Student: Trimethylaluminium meets a hydroxylated surface, first sits on a hydroxyl as an adduct, and then loses methane. I would write the product coverage as 1 − exp(−constant × p × t), so that the exposure p·t decides everything. Why should that fail?

Lecturer: Because the adduct can fill the sites while the methane elimination still sets its own pace. Write the two steps with s for the surface:

   Al(CH₃)₃(g) + HO–s ⇌ (CH₃)₃Al·O(H)–s
   (CH₃)₃Al·O(H)–s → (CH₃)₂Al–O–s + CH₄(g)

The first step has a forward rate k₊p per vacant hydroxyl and a backward rate k₋ per adduct. The second has a rate kᵣ per adduct. Here p is the partial pressure of monomeric Al(CH₃)₃ at the surface.

Student: I want the premises listed before you use them.

Lecturer: There are six.

1. All hydroxyl sites are equivalent and independent, and each binds one molecule.
2. Temperature is constant, so k₊, k₋ and kᵣ are constants.
3. During the dose p is constant and the same over the whole flat surface.
4. Methane elimination is irreversible, and the product keeps its site for the rest of the dose.
5. At t = 0 every site is a vacant hydroxyl.
6. Adduct formation is rapidly reversible: kᵣ/k₋ → 0, with Kp and kᵣt held fixed, where K = k₊/k₋.

K has the unit of inverse pressure, so Kp is a pure number. Let v be the fraction of sites that are vacant, a the fraction that carry adduct, and θ the fraction converted to product. Every site is in one of these states, hence

   v + a + θ = 1.   (1)

Student: Then the adduct follows the Langmuir isotherm, a = Kp/(1 + Kp). The product forms from the adduct, so the product must level off at Kp/(1 + Kp) as well.

Lecturer: That isotherm counts all sites as available to the adduct, but converted sites have left the exchange. Rapid exchange balances adsorption on vacant sites against desorption of adduct:

   k₊p v = k₋ a, so a = Kp v.   (2)

By (1), the vacant and adduct sites together make up 1 − θ. Inserting (2) gives

   v + Kp v = 1 − θ,
   v = (1 − θ)/(1 + Kp),
   a = (1 − θ) Kp/(1 + Kp).   (3)

So Kp/(1 + Kp) is the adduct's share of the unconverted sites. Call this share x:

   x = Kp/(1 + Kp).

It sets how fast the product grows, and it puts no ceiling on θ.

Student: Show me the growth law, then.

Lecturer: Product forms from adduct at the rate kᵣ per adduct, and by premise 4 nothing removes it. With (3),

   dθ/dt = kᵣa = kᵣx(1 − θ).   (4)

Since p is constant, kᵣx is constant. Separate the variables and integrate from θ = 0 at time zero:

   ∫₀^θ dθ′/(1 − θ′) = kᵣx t,
   −ln(1 − θ) = kᵣx t.

Taking the exponential gives the product coverage during the dose:

   θ(t) = 1 − exp[−kᵣKp t/(1 + Kp)].   (5)

For every p > 0 the exponent goes to −∞ as t → ∞, so θ → 1. The reaction saturates at full conversion whatever the pressure.

Student: I object to (2). If adsorption and desorption balance exactly, the net flow into the adduct is zero. Yet the adduct keeps turning into product, so something must replace it. You also start with a = 0, which violates (2) at once.

Lecturer: Both objections are met by solving the rate equations without (2) and then applying premise 6. Let u = v + a = 1 − θ be the unconverted fraction. The rate equations are

   du/dt = −kᵣa,   (6)
   da/dt = k₊p v − (k₋ + kᵣ)a.   (7)

Replace v by u − a in (7):

   da/dt = k₊p u − (k₊p + k₋ + kᵣ)a.

From (6), a = −(1/kᵣ) du/dt. Substituting this and multiplying by −kᵣ yields

   d²u/dt² + (k₊p + k₋ + kᵣ) du/dt + k₊p kᵣu = 0.   (8)

The trial function exp(−λt) solves (8) if

   λ² − (k₊p + k₋ + kᵣ)λ + k₊p kᵣ = 0.   (9)

Student: Two roots mean two time scales. How do I see that one of them is the rate in (5)?

Lecturer: Measure everything against the exchange rate g = k₊p + k₋ = k₋(1 + Kp). Define ε = kᵣ/g, and note that k₊p/g = x. The roots of (9) are then

   λ₁ = (g/2)(1 + ε − √Q),
   λ₂ = (g/2)(1 + ε + √Q),
   Q = (1 + ε)² − 4xε = (1 − ε)² + 4ε(1 − x).

At finite positive p, x lies between 0 and 1, so Q is positive and the roots are real and distinct. Multiply numerator and denominator of λ₁ by 1 + ε + √Q. Since (1 + ε)² − Q = 4xε and εg = kᵣ,

   λ₁ = 2xkᵣ/(1 + ε + √Q).   (10)

Premise 6 makes ε → 0, because ε = (kᵣ/k₋)/(1 + Kp). Then Q → 1, and (10) gives λ₁/kᵣ → x. The slow root is the rate in (5). The ratio of the roots is

   ρ = λ₁/λ₂ = 4xε/(1 + ε + √Q)²,

which goes to zero. The other root therefore becomes infinitely fast compared with the slow one.

Student: The rate is right, but the starting condition is still open. The adduct has to build up before any product can form.

Lecturer: The starting values are u(0) = 1 and a(0) = 0. By (6), the second means du/dt = 0 at t = 0. The combination of the two exponentials that meets both conditions is

   u(t) = [λ₂ exp(−λ₁t) − λ₁ exp(−λ₂t)]/(λ₂ − λ₁).   (11)

At t = 0 the bracket equals λ₂ − λ₁, so u(0) = 1. The derivative of the bracket there is −λ₁λ₂ + λ₁λ₂ = 0. Dividing numerator and denominator by λ₂ gives

   u(t) = [exp(−λ₁t) − ρ exp(−λ₂t)]/(1 − ρ).

As ε → 0 at fixed kᵣt, ρ vanishes and λ₁t → xkᵣt. Hence u → exp(−xkᵣt), and θ = 1 − u becomes (5). The build-up of adduct leaves no trace in this limit.

Student: And the zero net flow?

Lecturer: Differentiate (11) and use a = −(1/kᵣ) du/dt. The adduct share becomes

   a/u = (λ₁/kᵣ)[exp(−λ₁t) − exp(−λ₂t)]/[exp(−λ₁t) − ρ exp(−λ₂t)].

For fixed kᵣt > 0, λ₂t → ∞ while λ₁t stays finite. The quotient of brackets goes to 1, so a/u → x, which is (3). The net flow itself need not vanish. It is of order kᵣ, while the two opposing flows k₊p v and k₋a are of order k₋. Their relative difference therefore goes to zero with kᵣ/k₋, and (2) states that limit.

Student: Fine, (5) stands. It still contains the product p·t in the numerator. Why can I not call that exposure control?

Lecturer: Define the exposure as E = p·t and rewrite (5):

   θ = 1 − exp[−kᵣK E/(1 + Kp)].   (12)

The denominator still contains p, so E alone does not fix θ. Take the two ends. For Kp → 0 at fixed E,

   θ → 1 − exp(−kᵣK E).   (13)

Here a short dose at higher pressure and a long dose at lower pressure give the same coverage if their exposures agree. That is your formula, with kᵣK as the constant. For Kp → ∞ at fixed t, the share x goes to 1 and

   θ → 1 − exp(−kᵣt).   (14)

Pressure has dropped out, and time controls the coverage.

Student: Between the ends, how do I tell which one I am near?

Lecturer: Use the relative response of the rate k = kᵣKp/(1 + Kp) to a relative change in pressure. Since ln k = ln(kᵣK) + ln p − ln(1 + Kp),

   d ln k/d ln p = 1 − Kp/(1 + Kp) = 1/(1 + Kp).   (15)

This is 1 at Kp → 0, one half at Kp = 1, and 0 at Kp → ∞. It equals 1 − x, the vacant share of the unconverted sites. Added pressure speeds up conversion by filling vacant sites with adduct, and it loses its grip as those sites run out.

Student: Suppose I refuse to wait. I raise the pressure and shorten the pulse so that E stays the same.

Lecturer: In (12), raising p at fixed E enlarges the denominator, so the coverage falls. In the limit p → ∞ at fixed E it falls to zero. To see what a target coverage f costs, set θ = f in (5) and solve for the dose time:

   t_f = ln[1/(1 − f)] · [1/kᵣ + 1/(kᵣKp)].   (16)

The second term shrinks as pressure rises, and the first does not. Multiplying by p gives the exposure needed:

   E_f = p t_f = ln[1/(1 − f)] · [1/(kᵣK) + p/kᵣ].   (17)

It grows linearly with pressure. The part p/kᵣ is exposure delivered while adducts wait to lose methane.

Student: Perhaps the minimum time in (16) is an artefact of the rapid exchange. With slower desorption, a high pressure might beat it.

Lecturer: It cannot during the dose, and the proof does not need premise 6. From dθ/dt = kᵣa and 1 − θ = v + a,

   d/dt[(1 − θ) exp(kᵣt)] = exp(kᵣt)[kᵣ(v + a) − kᵣa] = kᵣv exp(kᵣt) ≥ 0.

The quantity in brackets starts at 1 and never decreases. Therefore 1 − θ ≥ exp(−kᵣt), or

   θ(t) ≤ 1 − exp(−kᵣt).   (18)

Each adduct converts at the rate kᵣ, and pressure can do no more than supply adducts.

Student: You keep saying "during the dose". When I close the valve, the surface still carries adducts. At high pressure that is most of the unconverted sites, and they could finish the job in the purge.

Lecturer: They have a competing way out. Let the dose end at t_d, and let the purge hold p at zero, so that desorbed molecules do not return. Then

   da/dt = −(k₋ + kᵣ)a,

and a decays exponentially from a(t_d). The product gained in a complete purge is

   Δθ = ∫₀^∞ kᵣa(t_d) exp[−(k₋ + kᵣ)t′] dt′ = a(t_d) kᵣ/(k₋ + kᵣ).   (19)

With (3), a(t_d) = x[1 − θ(t_d)]. The factor kᵣ/(k₋ + kᵣ) goes to zero under premise 6, so in that limit the purge adds nothing to (5). At a finite ratio kᵣ/k₋, (19) supplies the correction.

Student: Now put numbers on it. I want two pulses with equal exposure.

Lecturer: Take a model of the trimethylaluminium step with assumed parameters K = 0.1 Pa⁻¹, kᵣ = 20 s⁻¹ and k₋ = 2000 s⁻¹. The results belong to this model. The pulses are:

   Pulse 1: p = 2 Pa for 1 s
   Pulse 2: p = 200 Pa for 10 ms

Both deliver E = 2 Pa·s.

Student: For pulse 1, Kp = 0.200. The rate is kᵣKp/(1 + Kp) = 3.33 s⁻¹, and (5) gives θ = 0.964. For pulse 2, Kp = 20, the rate is 19.0 s⁻¹, and θ = 0.173. The stronger pulse has the higher rate and the lower coverage.

Lecturer: Its rate did not rise in proportion to its pressure, while its time was cut in that proportion. Now test the rapid-exchange limit with the full solution (11), using k₊ = Kk₋ = 200 Pa⁻¹ s⁻¹. It gives θ = 0.963 for pulse 1 and θ = 0.173 for pulse 2. The differences from (5) are 8.8 × 10⁻⁴ and 3.8 × 10⁻⁴ in coverage.

At any given exposure above zero, the coverage is lower the higher the pressure. The curves show θ from (12) against E at 2 Pa, 20 Pa and 200 Pa, together with the limit (13), all for K = 0.1 Pa⁻¹ and kᵣ = 20 s⁻¹. The vertical line marks the exposure that both pulses share.

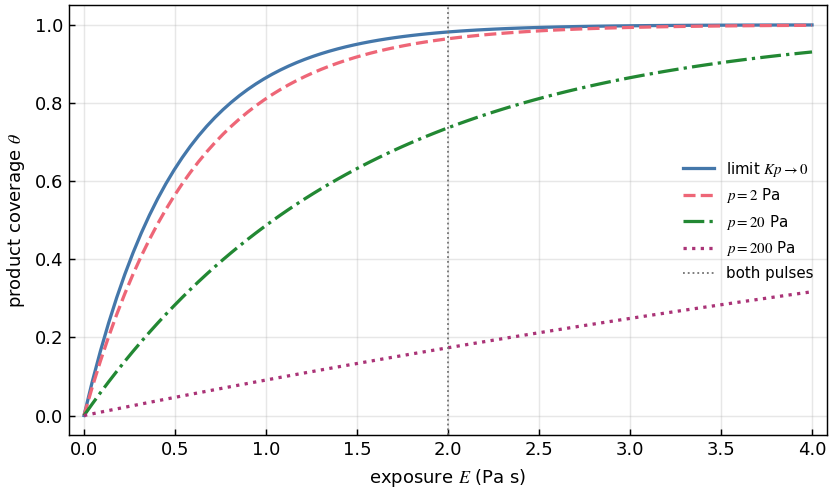

Student: And the adducts left by pulse 2?

Lecturer: By (3) they occupy a fraction 0.787 of all sites when the valve closes. Equation (19) turns this into Δθ = 0.0078, so the coverage after the purge is 0.181. The purge does not rescue the short pulse.

Student: Then I ask for θ = 0.99 at the end of the dose and use (16):

   p = 2 Pa: t_f = 1.38 s
   p = 4 Pa: t_f = 0.806 s
   p = 200 Pa: t_f = 0.242 s
   p = 400 Pa: t_f = 0.236 s

Doubling the pressure shortens the dose by 41.7 percent in the first pair and by 2.4 percent in the second.

Lecturer: The limit for p → ∞ is ln[1/(1 − f)]/kᵣ = 0.230 s. The exposure needed rises from 2.76 Pa·s at 2 Pa to 48.4 Pa·s at 200 Pa. At the higher pressure, the dose must be set by the time that methane elimination needs.